\section{Problem and statement}

A source emits the state $\rho_i$ with probability $p_i>0$, where $i=1,\dots,N$ and $N\ge2$. States and probabilities are known. The receiver holds one copy and must name the index. Put
\begin{equation}\label{eq:ens}
\sigma_i=p_i\rho_i,\qquad \rho=\sum_i\sigma_i,\qquad \operatorname{tr}\rho=1 .
\end{equation}
Premise: $\rho$ has finite rank. The $\rho_i$ may be mixed and need not commute.

\paragraph{Conventions.} $I$ is the identity and $\mathrm{i}$ the imaginary unit. An operator is positive, $X\ge0$, if it is Hermitian with no negative eigenvalue, and $X\le Y$ means $Y-X\ge0$. Powers of a positive operator are taken in its eigenbasis, with non-negative roots. Since $\langle v|Z^\dagger XZ|v\rangle=\langle Zv|X|Zv\rangle$, conjugation preserves order:
\begin{equation}\label{eq:conj}
X\le Y\quad\Longrightarrow\quad Z^\dagger XZ\le Z^\dagger YZ .
\end{equation}
Hence two positive operators have a non-negative trace product:
\begin{equation}\label{eq:pos}
X\ge0,\ Y\ge0\quad\Longrightarrow\quad \operatorname{tr}(XY)=\operatorname{tr}\bigl(X^{1/2}YX^{1/2}\bigr)\ge0 .
\end{equation}

\paragraph{Measurements.} A measurement is a family $M=(M_1,\dots,M_N)$ with $M_i\ge0$ and $\sum_iM_i=I$. Outcome $i$ is the guess $i$. A measurement with more outcomes, followed by a decision rule, takes this form when the elements that lead to the same guess are added. By the Born rule the success probability is
\begin{equation}\label{eq:succ}
P(M)=\sum_i\operatorname{tr}(\sigma_iM_i).
\end{equation}

\paragraph{Reduction to the support.} If $\rho v=0$, the non-negative numbers $\langle v|\sigma_i|v\rangle$ sum to zero, so $\sigma_iv=0$ for every $i$. Thus $\sigma_i=\Lambda\sigma_i\Lambda$, where $\Lambda$ projects on the support of $\rho$. The operators $\Lambda M_i\Lambda$ form a measurement on the support with the same success probability. Conversely, a measurement on the support extends to the whole space when $I-\Lambda$ is added to $M_1$. From here on the Hilbert space is the support. It is finite-dimensional and $\rho$ is invertible on it. The measurements form a compact set and $P$ is continuous, so
\begin{equation}
P_{\mathrm{opt}}=\max_MP(M)
\end{equation}
exists.

\paragraph{Pretty good measurement (PGM).} Define
\begin{equation}\label{eq:pgm}
\Pi_i=\rho^{-1/2}\sigma_i\,\rho^{-1/2},\qquad P_{\mathrm{PGM}}=P(\Pi).
\end{equation}
Each $\Pi_i$ is positive by \eqref{eq:conj}, and $\sum_i\Pi_i=\rho^{-1/2}\rho\,\rho^{-1/2}=I$. So $\Pi$ is a measurement. Cyclicity of the trace turns its success probability into a sum of squares:
\begin{equation}\label{eq:squares}
P_{\mathrm{PGM}}=\sum_i\operatorname{tr}\bigl(\sigma_i\rho^{-1/2}\sigma_i\rho^{-1/2}\bigr)=\sum_i\operatorname{tr}A_i^2,
\qquad A_i=\rho^{-1/4}\sigma_i\,\rho^{-1/4}\ge0 .
\end{equation}

\paragraph{Theorem (Barnum--Knill).} For every such ensemble
\begin{equation}\label{eq:bk}
P_{\mathrm{opt}}^2\le P_{\mathrm{PGM}}\le P_{\mathrm{opt}} .
\end{equation}
Write $\varepsilon=1-P$ for an error probability. Since $1-(1-\varepsilon)^2=\varepsilon(2-\varepsilon)$, the theorem gives
\begin{equation}\label{eq:err}
\varepsilon_{\mathrm{opt}}\le\varepsilon_{\mathrm{PGM}}\le\varepsilon_{\mathrm{opt}}(2-\varepsilon_{\mathrm{opt}})\le2\,\varepsilon_{\mathrm{opt}} .
\end{equation}
The PGM errs at most twice as often as the best measurement. Solved for the minimum error, the theorem brackets it without any optimisation:
\begin{equation}\label{eq:bracket}
1-\sqrt{P_{\mathrm{PGM}}}\le\varepsilon_{\mathrm{opt}}\le1-P_{\mathrm{PGM}} .
\end{equation}
The right inequality in \eqref{eq:bk} holds because $\Pi$ is a measurement. The left one is proved twice below. Both proofs start from \eqref{eq:squares}, and neither uses a step of the other.

\section{Route A: Cauchy--Schwarz in the Hilbert--Schmidt product}

Fix an arbitrary measurement $M$. The plan is to write $P(M)$ as the scalar product of a vector of squared length $P_{\mathrm{PGM}}$ with a vector of length at most one.

\paragraph{Step A1: the scalar product.} The $N$-tuples $X=(X_1,\dots,X_N)$ of Hermitian operators form a real vector space. Set
\begin{equation}
\langle X,Y\rangle=\sum_i\operatorname{tr}(X_iY_i),\qquad \|X\|^2=\langle X,X\rangle .
\end{equation}
This form is real, bilinear and symmetric. It is positive definite, because $\operatorname{tr}X_i^2$ is the sum of the squared eigenvalues of $X_i$. For $X\ne0$ the quadratic $\|Y-tX\|^2$ in the real variable $t$ has the minimum $\|Y\|^2-\langle X,Y\rangle^2/\|X\|^2$, which cannot be negative. This is the Cauchy--Schwarz inequality,
\begin{equation}\label{eq:cs}
\langle X,Y\rangle^2\le\|X\|^2\,\|Y\|^2 ,
\end{equation}
with equality precisely when $Y$ is a multiple of $X$. For $X=0$ both sides vanish.

\paragraph{Step A2: split the success probability.} Give the measurement the powers of $\rho$ that were removed from the states:
\begin{equation}\label{eq:B}
B_i=\rho^{1/4}M_i\,\rho^{1/4}\ge0,\qquad \sum_iB_i=\rho^{1/2}.
\end{equation}
In the product $A_iB_i$ the inner powers cancel directly, and the outer ones cancel under the trace:
\begin{equation}
\operatorname{tr}(A_iB_i)=\operatorname{tr}\bigl(\rho^{-1/4}\sigma_iM_i\,\rho^{1/4}\bigr)=\operatorname{tr}(\sigma_iM_i).
\end{equation}
Summing over $i$ gives $P(M)=\langle A,B\rangle$.

\paragraph{Step A3: apply the inequality.} By \eqref{eq:squares}, $\|A\|^2=P_{\mathrm{PGM}}$. Therefore
\begin{equation}\label{eq:PQ}
P(M)^2\le P_{\mathrm{PGM}}\,Q(M),\qquad
Q(M)=\|B\|^2=\sum_i\operatorname{tr}\bigl(\rho^{1/2}M_i\,\rho^{1/2}M_i\bigr).
\end{equation}

\paragraph{Step A4: bound the second length.} Consider the array $q_{ij}=\operatorname{tr}(B_iB_j)$. Its entries are non-negative by \eqref{eq:pos}. By \eqref{eq:B} their sum is
\begin{equation}\label{eq:qsum}
\sum_{i,j}q_{ij}=\operatorname{tr}\Bigl(\sum_iB_i\Bigr)^2=\operatorname{tr}\rho=1 .
\end{equation}
So $q_{ij}$ is a probability distribution on pairs of indices, and $Q(M)=\sum_iq_{ii}$ is the weight of its diagonal. Hence $Q(M)\le1$ and
\begin{equation}
P(M)^2\le P_{\mathrm{PGM}}\qquad\text{for every }M .
\end{equation}
Taking for $M$ an optimal measurement proves \eqref{eq:bk}.

\paragraph{Equality in Step A3.} Equality in \eqref{eq:PQ} requires $B=tA$, that is, $M_i=t\,\Pi_i$ for all $i$. Both families sum to $I$, so $t=1$. The PGM is thus the one measurement that saturates \eqref{eq:PQ}, and $Q(\Pi)=P_{\mathrm{PGM}}$.

\paragraph{Refinement at fixed $N$.} The $A_i$ also sum to $\rho^{1/2}$. The tuples $A$ and $B$ therefore have the same mean component, which can be removed before \eqref{eq:cs} is applied. Let $U$ be the tuple with all components equal to $\rho^{1/2}/N$. Then $\langle U,U\rangle=\langle U,A\rangle=\langle U,B\rangle=1/N$, and
\begin{equation}
\begin{aligned}
\langle A-U,B-U\rangle&=P(M)-\frac1N,\\
\|A-U\|^2&=P_{\mathrm{PGM}}-\frac1N,\\
\|B-U\|^2&=Q(M)-\frac1N\le1-\frac1N .
\end{aligned}
\end{equation}
The second line shows $P_{\mathrm{PGM}}\ge1/N$. Applying \eqref{eq:cs} to the shifted tuples, with $M$ optimal, gives
\begin{equation}\label{eq:uA}
P_{\mathrm{opt}}\le u_A=\frac1N+\sqrt{\Bigl(1-\frac1N\Bigr)\Bigl(P_{\mathrm{PGM}}-\frac1N\Bigr)} .
\end{equation}
The same inequality, solved for $P_{\mathrm{PGM}}$, reads
\begin{equation}\label{eq:refined}
P_{\mathrm{PGM}}\ge\frac1N+\frac{(P_{\mathrm{opt}}-1/N)^2}{1-1/N}
=P_{\mathrm{opt}}^2+\frac{(1-P_{\mathrm{opt}})^2}{N-1}.
\end{equation}
It exceeds the bound of \eqref{eq:bk} by a non-negative term.

\section{Route B: an operator that dominates every state}

No measurement is fixed here. The plan is to build, from the ensemble alone, one operator lying above every $\sigma_i$, and to bound its trace.

\paragraph{Step B1: a dominating operator bounds all measurements.} Let $K$ be Hermitian with $K\ge\sigma_i$ for all $i$. For any measurement, completeness and \eqref{eq:pos} give
\begin{equation}\label{eq:dual}
\operatorname{tr}K-P(M)=\sum_i\operatorname{tr}\bigl[(K-\sigma_i)M_i\bigr]\ge0 .
\end{equation}
Hence $P_{\mathrm{opt}}\le\operatorname{tr}K$. Call such a $K$ a certificate. The choice $K=\rho$ is a certificate and yields $P_{\mathrm{opt}}\le1$. The theorem follows from one with trace at most $\sqrt{P_{\mathrm{PGM}}}$.

\paragraph{Step B2: the square root preserves order.} Lemma: for Hermitian $X$ and positive $Y$,
\begin{equation}\label{eq:mono}
X^2\le Y^2\quad\Longrightarrow\quad X\le Y .
\end{equation}
Proof. Suppose $Y-X$ has an eigenvalue $\mu<0$, with unit eigenvector $v$. The identity
\begin{equation}
Y^2-X^2=Y(Y-X)+(Y-X)X
\end{equation}
holds whether or not $X$ and $Y$ commute. Take its expectation in $v$. The factor $Y-X$ acts to the right in the first term and to the left in the second, and gives $\mu$ both times. With $\langle v|X|v\rangle=\langle v|Y|v\rangle-\mu$,
\begin{equation}
\langle v|Y^2-X^2|v\rangle=\mu\bigl(\langle v|Y|v\rangle+\langle v|X|v\rangle\bigr)
=\mu\bigl(2\langle v|Y|v\rangle-\mu\bigr)<0 .
\end{equation}
This contradicts $X^2\le Y^2$. So $Y-X$ has no negative eigenvalue, which proves the lemma.

\paragraph{Step B3: build the certificate.} Define
\begin{equation}\label{eq:S}
S=\sum_iA_i^2,\qquad \operatorname{tr}S=P_{\mathrm{PGM}},
\end{equation}
where the trace is read from \eqref{eq:squares}. The difference $S-A_i^2$ is a sum of squares of Hermitian operators, so $A_i^2\le S$. The lemma, with $X=A_i$ and $Y=S^{1/2}$, gives $A_i\le S^{1/2}$ for every $i$. Conjugate with $\rho^{1/4}$ and use \eqref{eq:conj}:
\begin{equation}\label{eq:K}
\sigma_i=\rho^{1/4}A_i\,\rho^{1/4}\le K,\qquad K=\rho^{1/4}S^{1/2}\rho^{1/4}.
\end{equation}
This $K$ does not depend on $i$, so it is a certificate. By Step B1,
\begin{equation}\label{eq:uB}
P_{\mathrm{opt}}\le u_B=\operatorname{tr}K=\operatorname{tr}\bigl(\rho^{1/2}S^{1/2}\bigr).
\end{equation}

\paragraph{Step B4: bound its trace.} Jensen's inequality for the concave square root states that $\sum_kw_k\sqrt{x_k}\le(\sum_kw_kx_k)^{1/2}$ for numbers $x_k\ge0$ and weights $w_k\ge0$ of sum one. It is used twice.

Let $\rho|k\rangle=\lambda_k|k\rangle$, with the $|k\rangle$ orthonormal and $\lambda_k>0$. Let $S$ have eigenvalues $s_m$ and orthonormal eigenvectors $|f_m\rangle$. For fixed $k$ the numbers $|\langle k|f_m\rangle|^2$ sum to one, so
\begin{equation}
\langle k|S^{1/2}|k\rangle=\sum_m|\langle k|f_m\rangle|^2\sqrt{s_m}\le\sqrt{S_{kk}},\qquad S_{kk}=\langle k|S|k\rangle .
\end{equation}
The $\lambda_k$ also sum to one. With them as weights,
\begin{equation}
u_B=\sum_k\sqrt{\lambda_k}\,\langle k|S^{1/2}|k\rangle
\le\sum_k\lambda_k\sqrt{\frac{S_{kk}}{\lambda_k}}
\le\Bigl(\sum_kS_{kk}\Bigr)^{1/2}.
\end{equation}
The last sum is $\operatorname{tr}S$. Together with \eqref{eq:S} and \eqref{eq:uB},
\begin{equation}\label{eq:chain}
P_{\mathrm{opt}}\le u_B\le\sqrt{P_{\mathrm{PGM}}} .
\end{equation}
Squaring proves \eqref{eq:bk} a second time.

\section{What each route assumes}

\paragraph{Shared premises.} The ensemble is known, has finitely many members, and has an average state of finite rank. One copy is measured. The figure of merit is \eqref{eq:succ}, in which every wrong guess costs the same. Neither route needs equal probabilities, pure states, linear independence or a symmetry. Neither needs the form of the optimal measurement, since each bounds $P(M)$ for all $M$. An added inconclusive outcome, counted as a failure, changes nothing: by \eqref{eq:pos}, merging its element into $M_1$ cannot lower $P$.

\paragraph{Route A.} The tool is the geometry of a real scalar product.
\begin{itemize}
\item Steps A1 to A3 treat the $\sigma_i$ and $M_i$ as Hermitian operators. Inequality \eqref{eq:PQ} holds for any Hermitian family $M$.
\item The properties of a measurement are used in Step A4. Positivity allows the off-diagonal $q_{ij}$ to be dropped. Completeness and $\operatorname{tr}\rho=1$ fix their total \eqref{eq:qsum}.
\item No monotonicity of an operator function is used.
\item The number $N$ enters in the refinement, which needs the further identity $\sum_iA_i=\rho^{1/2}$.
\end{itemize}
The route delivers the bound \eqref{eq:PQ} for each single measurement, its equality condition, and the bound $u_A$, which is a function of $P_{\mathrm{PGM}}$ and $N$.

\paragraph{Route B.} The tool is the order of Hermitian operators.
\begin{itemize}
\item Positivity and completeness of the measurement are used once, in \eqref{eq:dual}. Steps B2 to B4 do not refer to it.
\item Step B1 needs every certificate to be an upper bound. It does not need some certificate to attain $P_{\mathrm{opt}}$.
\item Non-commutativity is handled by the lemma \eqref{eq:mono}. Its proof uses finite dimension to supply an eigenvector of $Y-X$.
\item Step B4 is an inequality between numbers, and $\operatorname{tr}\rho=1$ makes the $\lambda_k$ admissible weights.
\end{itemize}
The route delivers an explicit operator $K$ and the bound $u_B$, which depends on the ensemble through $\rho$ and $S$.

\paragraph{The role of the average state.} Replace $\rho$ in $A_i$, $B_i$ and $K$ by any invertible density operator $\tau$. Steps A1 to A4 and B1 to B4 go through, with $\sum_i\operatorname{tr}A_i^2$ in place of $P_{\mathrm{PGM}}$, and give
\begin{equation}
P_{\mathrm{opt}}^2\le\sum_i\operatorname{tr}\bigl(\sigma_i\,\tau^{-1/2}\sigma_i\,\tau^{-1/2}\bigr).
\end{equation}
The operators $\tau^{-1/2}\sigma_i\tau^{-1/2}$ sum to $\tau^{-1/2}\rho\,\tau^{-1/2}$, which equals $I$ precisely when $\tau=\rho$. In both routes, then, the choice \eqref{eq:ens} is what makes these operators a measurement and the right side its success probability.

\section{The constants cannot be improved}

Take identical states, $\rho_i=\rho$ for all $i$. Then $P(M)=\sum_ip_i\operatorname{tr}(\rho M_i)$ is an average of the $p_i$ with weights $\operatorname{tr}(\rho M_i)$. It is largest when the most probable index is named every time. The PGM is $\Pi_i=p_iI$, a random guess drawn from the prior. So
\begin{equation}
P_{\mathrm{opt}}=\max_ip_i,\qquad P_{\mathrm{PGM}}=\sum_ip_i^2 .
\end{equation}
Choose $p_1=p$ with $1/N\le p<1$, and share $1-p$ equally among the other indices. Then
\begin{equation}
P_{\mathrm{opt}}=p,\qquad P_{\mathrm{PGM}}=p^2+\frac{(1-p)^2}{N-1},
\end{equation}
which is equality in \eqref{eq:refined}. Two limits follow.
\begin{itemize}
\item At fixed $p$ and $N\to\infty$, $P_{\mathrm{PGM}}\to P_{\mathrm{opt}}^2$. No bound $P_{\mathrm{PGM}}\ge\kappa P_{\mathrm{opt}}^2$ with a constant $\kappa>1$ holds for all ensembles.
\item For $N=2$, $\varepsilon_{\mathrm{PGM}}=2p(1-p)$ and $\varepsilon_{\mathrm{opt}}=1-p$. Their ratio $2p$ tends to 2 as $p\to1$. The factor 2 in \eqref{eq:err} cannot be lowered.
\end{itemize}

\section{Example: 16-ary quadrature amplitude modulation}

\paragraph{Signals.} One mode of light is prepared in one of 16 equiprobable coherent states. The model has no added noise, and the receiver knows the phase reference. The amplitudes form a square grid:
\begin{equation}
\alpha_i=a\,(x_i+\mathrm{i}\,y_i),\qquad x_i,y_i\in\{-3,-1,1,3\},\qquad a>0 .
\end{equation}
In the photon-number basis $\langle n|\alpha\rangle=e^{-|\alpha|^2/2}\alpha^n/\sqrt{n!}$, and the mean photon number of $|\alpha\rangle$ is $|\alpha|^2$. The averages of $x_i^2$ and $y_i^2$ are both 5, so the mean photon number per symbol is $\bar n=10a^2$. The overlap matrix is
\begin{equation}\label{eq:C}
C_{ij}=\langle\alpha_i|\alpha_j\rangle
=\exp\Bigl[-\tfrac12|\alpha_i-\alpha_j|^2+\mathrm{i}\operatorname{Im}(\alpha_i^*\alpha_j)\Bigr].
\end{equation}
The components $n=0,\dots,15$ of the 16 states form a Vandermonde matrix in the distinct $\alpha_i$, up to non-zero factors on rows and columns. So the states are linearly independent, $C$ is invertible and $\rho$ has rank 16. The premises of the theorem hold, although the mode has infinitely many levels.

\paragraph{Reduction to the overlap matrix.} Let $\Phi$ map the unit vector $e_i$ of $\mathbf{C}^{16}$ to $|\alpha_i\rangle$, so that $\Phi^\dagger\Phi=C$. Then $V=\Phi\,C^{-1/2}$ maps $\mathbf{C}^{16}$ unitarily onto the support of $\rho$. Substituting $\Phi=VC^{1/2}$ gives
\begin{equation}
\sigma_i=\tfrac1{16}VC^{1/2}e_ie_i^\dagger C^{1/2}V^\dagger,\qquad
\rho=\tfrac1{16}VCV^\dagger,\qquad
\Pi_i=Ve_ie_i^\dagger V^\dagger .
\end{equation}
The PGM projects on the orthonormal vectors $Ve_i$. Symbol $i$ is identified with probability $c_i^2$, where $c_i=(C^{1/2})_{ii}$, and
\begin{equation}\label{eq:Pqam}
P_{\mathrm{PGM}}=\frac1{16}\sum_ic_i^2 .
\end{equation}
For Route B, $A_i=\tfrac14VC^{1/4}e_ie_i^\dagger C^{1/4}V^\dagger$, so $A_i^2=\tfrac14c_iA_i$. With $D=\operatorname{diag}(c_1,\dots,c_{16})$,
\begin{equation}\label{eq:uBqam}
S=\tfrac1{16}VC^{1/4}DC^{1/4}V^\dagger,\qquad
u_B=\tfrac1{16}\operatorname{tr}\Bigl[C^{1/2}\bigl(C^{1/4}DC^{1/4}\bigr)^{1/2}\Bigr].
\end{equation}

\paragraph{Symmetry.} A quarter turn of the grid permutes the symbols and leaves \eqref{eq:C} unchanged. The reflection $\alpha\to\alpha^*$ permutes them and turns each entry of $C$ into its complex conjugate. The $c_i$ are real, so both operations preserve them. There are three classes: 4 inner points, 8 edge points and 4 corners.

Let $J$ be the permutation matrix of the reflection and $L=(I+\mathrm{i}J)/\sqrt2$, which is unitary. Then
\begin{equation}
C'=L^\dagger CL=\operatorname{Re}C-(\operatorname{Im}C)\,J
\end{equation}
is real and symmetric, with real and imaginary parts taken entry by entry. From $C^{1/2}=L\,C'^{1/2}L^\dagger$, each $c_i$ is the mean of the diagonal entries of $C'^{1/2}$ at symbol $i$ and at its mirror image. Since $D$ commutes with $J$, the trace in \eqref{eq:uBqam} may also be evaluated with $C'$.

\paragraph{A competing measurement.} Ideal heterodyne detection has the elements $|\beta\rangle\langle\beta|\,d^2\beta/\pi$. For the input $|\alpha\rangle$ the outcome $\beta$ has density $e^{-|\beta-\alpha|^2}/\pi$, so its real and imaginary parts are independent Gaussians of variance $1/2$. Guess the nearest grid point. On either axis a threshold lies at distance $a$ from each adjacent level and is crossed with probability $\tfrac12\operatorname{erfc}a$. The two inner levels have two adjacent thresholds and the two outer levels have one. The mean error per axis is $\tfrac34\operatorname{erfc}a$, and
\begin{equation}\label{eq:het}
\varepsilon_{\mathrm{het}}=1-\Bigl(1-\tfrac34\operatorname{erfc}a\Bigr)^2 .
\end{equation}

\paragraph{Numbers.} Equations \eqref{eq:Pqam} and \eqref{eq:het} give the following values. By \eqref{eq:bracket} the minimum error lies between the second and third columns.
\begin{center}
\begin{tabular}{cccc}
\hline
$\bar n$ & $1-\sqrt{P_{\mathrm{PGM}}}$ & $\varepsilon_{\mathrm{PGM}}$ & $\varepsilon_{\mathrm{het}}$\\
\hline
5 & 0.1027 & 0.1948 & 0.4193 \\
10 & 0.00738 & 0.01471 & 0.2220 \\
20 & 0.000126 & 0.000252 & 0.0671 \\
\hline
\end{tabular}
\end{center}
In each row the heterodyne error exceeds $\varepsilon_{\mathrm{PGM}}$, so heterodyne detection is not optimal at these photon numbers.

At $\bar n=10$ the PGM misses an inner symbol with probability 0.0200, an edge symbol with probability 0.0146 and a corner with probability 0.0096. The two routes give the lower bounds
\begin{equation}
\varepsilon_{\mathrm{opt}}\ge1-u_A=0.00739,\qquad
\varepsilon_{\mathrm{opt}}\ge1-u_B=0.00915.
\end{equation}
Here the certificate is the stronger one. It limits $\varepsilon_{\mathrm{PGM}}/\varepsilon_{\mathrm{opt}}$ to at most $\varepsilon_{\mathrm{PGM}}/(1-u_B)=1.61$.

At $a=0$ the order is reversed. All symbols are the vacuum, the support is one-dimensional, and $A_i=1/16$. Then $P_{\mathrm{PGM}}=P_{\mathrm{opt}}=1/16$, and \eqref{eq:uA} gives $u_A=1/16$, while \eqref{eq:uB} gives $u_B=1/4$. So neither of the two bounds is the stronger for all ensembles.

\paragraph{Error exponent.} Write $C=I+X$. The matrix $X$ has zero diagonal. Nearest neighbours are $2a$ apart, so $X$ is of order $e^{-2a^2}$ as $a\to\infty$. For large $a$ the binomial series $C^{1/2}=I+X/2-X^2/8+\dots$ converges, and
\begin{equation}
c_i=1-\tfrac18(X^2)_{ii}+O\bigl(e^{-6a^2}\bigr),\qquad
\varepsilon_{\mathrm{PGM}}=\frac1{64}\sum_{i\ne j}|C_{ij}|^2+O\bigl(e^{-6a^2}\bigr).
\end{equation}
The grid has 24 nearest-neighbour pairs. Each appears twice in the sum, with $|C_{ij}|^2=e^{-4a^2}$. Every other term is at most $e^{-8a^2}$. Hence
\begin{equation}\label{eq:asym}
\varepsilon_{\mathrm{PGM}}=\tfrac34\,e^{-4a^2}+O\bigl(e^{-6a^2}\bigr),\qquad 4a^2=\tfrac25\,\bar n .
\end{equation}
At $\bar n=20$ the leading term is 0.000252, against 0.000252 from \eqref{eq:Pqam}.

By \eqref{eq:err}, $\ln\varepsilon_{\mathrm{opt}}$ and $\ln\varepsilon_{\mathrm{PGM}}$ differ by at most $\ln2$. That difference disappears on division by $\bar n\to\infty$, so \eqref{eq:asym} fixes the exponent of the optimal measurement. For heterodyne detection, insert $\operatorname{erfc}a\sim e^{-a^2}/(a\sqrt\pi)$ in \eqref{eq:het}. The results are
\begin{equation}
\lim_{\bar n\to\infty}\frac{-\ln\varepsilon_{\mathrm{opt}}}{\bar n}
=\lim_{\bar n\to\infty}\frac{-\ln\varepsilon_{\mathrm{PGM}}}{\bar n}=\frac25,\qquad
\lim_{\bar n\to\infty}\frac{-\ln\varepsilon_{\mathrm{het}}}{\bar n}=\frac1{10}.
\end{equation}
For this constellation the PGM attains the optimal error exponent, which is four times that of heterodyne detection.

The plot below shows the heterodyne error \eqref{eq:het} and the leading term of \eqref{eq:asym} against $\bar n$, together with the tabulated values of $\varepsilon_{\mathrm{PGM}}$ and $1-\sqrt{P_{\mathrm{PGM}}}$ at $\bar n=5$, 10 and 20. The minimum error lies between the two points of each pair, which differ by at most a factor 2. As $\bar n$ grows, $\varepsilon_{\mathrm{PGM}}$ approaches the straight line of the leading term, while the heterodyne error falls much more slowly.

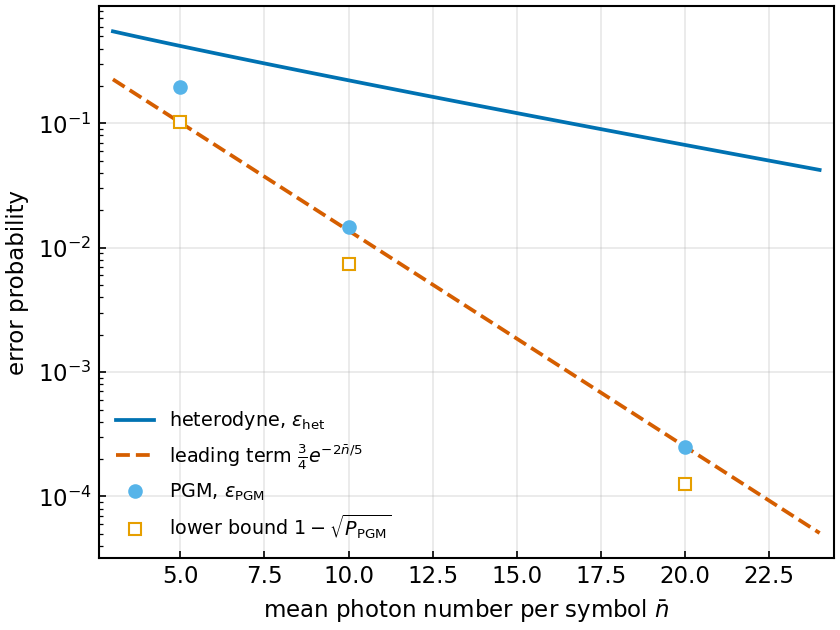

